\section*{The g-factor of a spin-orbit dot when the Zeeman energy is not small}

A hole dot in a silicon fin transistor is treated here as a model system: one band of effective mass $m$, harmonic confinement along the fin, and a spin-orbit term linear in the wave number $k=-i\,d/dx$. With the magnetic field $B$ normal to the spin-orbit axis,
\begin{equation}
H=\frac{\hbar^2k^2}{2m}+\frac{m\omega^2x^2}{2}+\alpha k\,\sigma_y+\frac{E_Z}{2}\sigma_z,\qquad E_Z=g\mu_BB .
\end{equation}
Here $\sigma_y$ and $\sigma_z$ are Pauli matrices, $g$ is the g-factor without spin-orbit coupling, and $g$ and $B$ are positive. We take $\alpha>0$; a spin rotation by $\pi$ about $z$ reverses the sign of $\alpha$ and leaves the other terms unchanged. Define
\begin{equation}
x_0^2=\frac{\hbar}{m\omega},\qquad \ell=\frac{\hbar^2}{m\alpha},\qquad \eta=\frac{x_0^2}{\ell^2},\qquad \varepsilon=\frac{E_Z}{\hbar\omega}.
\end{equation}
The effective g-factor $g_{\rm eff}$ is the splitting of the lowest two levels divided by $\mu_BB$. The result under study is $g_{\rm eff}=g\,e^{-\eta}$, and the assumption under study is $\varepsilon\ll1$.

\subsection*{Where the assumption enters}

Let $P$ be the reflection $x\to-x$. It reverses $k$, and $\sigma_z$ reverses $\sigma_y$, so $P\sigma_z$ commutes with $H$. Its eigenvalues are $p=\pm1$. Let $|\pm y\rangle$ be the eigenstates of $\sigma_y$, with phases such that $\sigma_z$ exchanges them. A state of sector $p$ then has the form
\begin{equation}
\psi=\varphi\,|{+y}\rangle+p\,(P\varphi)\,|{-y}\rangle .
\end{equation}
The $|{+y}\rangle$ component of $H\psi$ gives a problem without spin:
\begin{equation}
h_p=\frac{\hbar^2k^2}{2m}+\frac{m\omega^2x^2}{2}+\alpha k+p\,\frac{E_Z}{2}P .
\end{equation}
Now write $\varphi=e^{-ix/\ell}\chi$. This replaces $k$ by $k-1/\ell$ and removes the linear term. Since $Pe^{-ix/\ell}=e^{ix/\ell}P$, the Hamiltonian for $\chi$ is
\begin{equation}
\tilde h_p=\frac{\hbar^2k^2}{2m}+\frac{m\omega^2x^2}{2}-\frac{\hbar^2}{2m\ell^2}+p\,\frac{E_Z}{2}W,\qquad W=e^{2ix/\ell}P .
\end{equation}
Up to this point nothing has been assumed about $\varepsilon$. The assumption enters when the last term is averaged over the oscillator ground state and its coupling to excited states is dropped. The average is
\begin{equation}
W_{00}=\frac{1}{\sqrt{\pi}\,x_0}\int_{-\infty}^{\infty}e^{-x^2/x_0^2}\cos\frac{2x}{\ell}\,dx=e^{-\eta}.
\end{equation}
The two sectors are therefore split by $E_Ze^{-\eta}$, which is the stated result.

\subsection*{The first correction}

Keep the excited oscillator states $n\ge1$, which lie $n\hbar\omega$ above the ground state. Each sector has one ground state, so nondegenerate perturbation theory applies. The perturbation is proportional to $p$. Terms of even order in $E_Z$ are thus equal in both sectors and cancel in the splitting. The first correction is of third order:
\begin{equation}
\frac{g_{\rm eff}}{g}=W_{00}+\frac{\varepsilon^2}{4}\left[\sum_{m,n\ge1}\frac{W_{0m}W_{mn}W_{n0}}{mn}-W_{00}\sum_{n\ge1}\frac{|W_{0n}|^2}{n^2}\right]+O(\varepsilon^4),
\end{equation}
where $m$ and $n$ in the sums label oscillator states.

Set $u=2\eta$. Writing $x$ in ladder operators gives all matrix elements from one generating function:
\begin{equation}
\sum_{m,n\ge0}\frac{z^mw^n}{\sqrt{m!\,n!}}\,W_{mn}=\exp\!\left[-\eta+i\sqrt{u}\,(z-w)-zw\right].
\end{equation}
In particular, $|W_{0n}|^2=e^{-2\eta}u^n/n!$. For the double sum, write $1/m=\int_0^1s^{m-1}ds$ and $1/n=\int_0^1t^{n-1}dt$, and put $z=-i\sqrt{u}\,s$, $w=i\sqrt{u}\,t$. Removing the terms with $m=0$ or $n=0$ leaves $e^{-3\eta}F$, with
\begin{equation}
F=\int_0^1\!\!\int_0^1\frac{e^{u(s+t-st)}-e^{us}-e^{ut}+1}{st}\,ds\,dt .
\end{equation}
Expand $F$ in powers of $u$. The coefficient of $u^n/n!$ contains
\begin{equation}
(s+t-st)^n=\sum_{k=0}^{n}\binom nk s^{n-k}(1-s)^kt^k .
\end{equation}
With $H_n=\sum_{j=1}^n1/j$, the terms contribute as follows:
\begin{itemize}
\item $k=0$ cancels against $s^n$.
\item Each $k$ from $1$ to $n-1$ gives $1/[k(n-k)]$. Together they give $2H_n/n-2/n^2$.
\item $k=n$, combined with $-t^n$, gives $-H_n/n$.
\end{itemize}
The coefficient is therefore $H_n/n-2/n^2$. The second sum in the bracket subtracts a further $1/n^2$, and the corrected g-factor is
\begin{equation}
g_{\rm eff}=g\,e^{-\eta}\left[1+\delta+O(\varepsilon^4)\right],\qquad \delta=\frac{\varepsilon^2}{4}e^{-2\eta}K(\eta),
\end{equation}
\begin{equation}
K(\eta)=\sum_{n=1}^{\infty}\frac{(2\eta)^n}{n\,n!}\left(H_n-\frac3n\right).
\end{equation}

The $n=1$ term of $K$ is $-4\eta$, the $n=2$ term vanishes, and all later terms are positive. Hence $K/\eta$ rises steadily from $-4$ and crosses zero once, at $\eta=$ 1.75. Below that value the correction lowers $g_{\rm eff}$; above it, the correction raises $g_{\rm eff}$.

At which ratio of dot length to spin-orbit length does the Zeeman energy change $g_{\rm eff}/g$ most, relative to $e^{-\eta}$? The plot shows $\delta/\varepsilon^2$, which depends on $\eta$ alone: the reduction is largest near $\eta=$ 0.47, where $x_0$ is about 0.68 $\ell$. Beyond the sign change the curve is positive, but over the plotted range it stays smaller in magnitude than at the minimum.

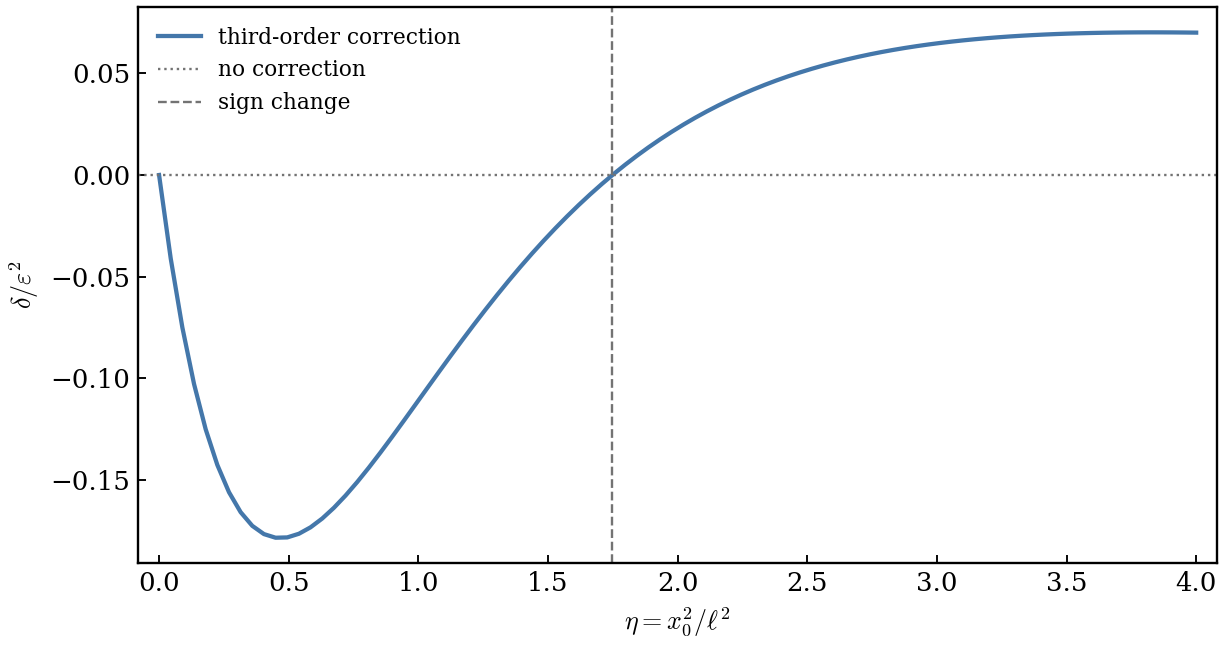

For small $\eta$ the leading form is
\begin{equation}
\delta\simeq-\eta\,\varepsilon^2=-\frac{m^2E_Z^2x_0^6}{\hbar^4\ell^2}.
\end{equation}
At fixed $m$, $\ell$ and $E_Z$, this grows as the sixth power of the dot length $x_0$. Four powers come from the smaller level spacing and two from the larger spin rotation across the dot.

\subsection*{Size in the fin-transistor model}

The model uses these assumed parameters: effective mass 0.3 $m_e$ ($m_e$ is the free-electron mass), level spacing $\hbar\omega=$ 1 meV, spin-orbit length $\ell=$ 30 nm, and $g=$ 2. They give $x_0=$ 15.9 nm and $\eta=$ 0.282, so the uncorrected formula yields $g_{\rm eff}=$ 1.51.

The table lists the fractional reduction of $g_{\rm eff}$ below $g\,e^{-\eta}$. The third column is $-\delta$. The fourth comes from numerical diagonalisation of $H$ with 30 oscillator states and both spin states.

\begin{center}
\begin{tabular}{cccc}
\hline
$B$ (T) & $\varepsilon$ & $-\delta$ (\%) & diagonalisation (\%)\\
\hline
0.5 & 0.0579 & 0.0533 & 0.0533\\
1 & 0.116 & 0.213 & 0.214\\
2 & 0.232 & 0.853 & 0.860\\
\hline
\end{tabular}
\end{center}

At 1 T the uncorrected formula puts the spin resonance, whose frequency is the splitting divided by $h$, at 21.1 GHz. The correction $\delta$ lowers it by 45.0 MHz.

Because $\delta\propto B^2$, the resonance frequency acquires a term cubic in the field. To this order, a plot of frequency divided by $B$ against $B^2$ is a straight line. Its intercept is $g\,e^{-\eta}\mu_B/h$, so extrapolation to zero field recovers the g-factor to which the exponential formula applies.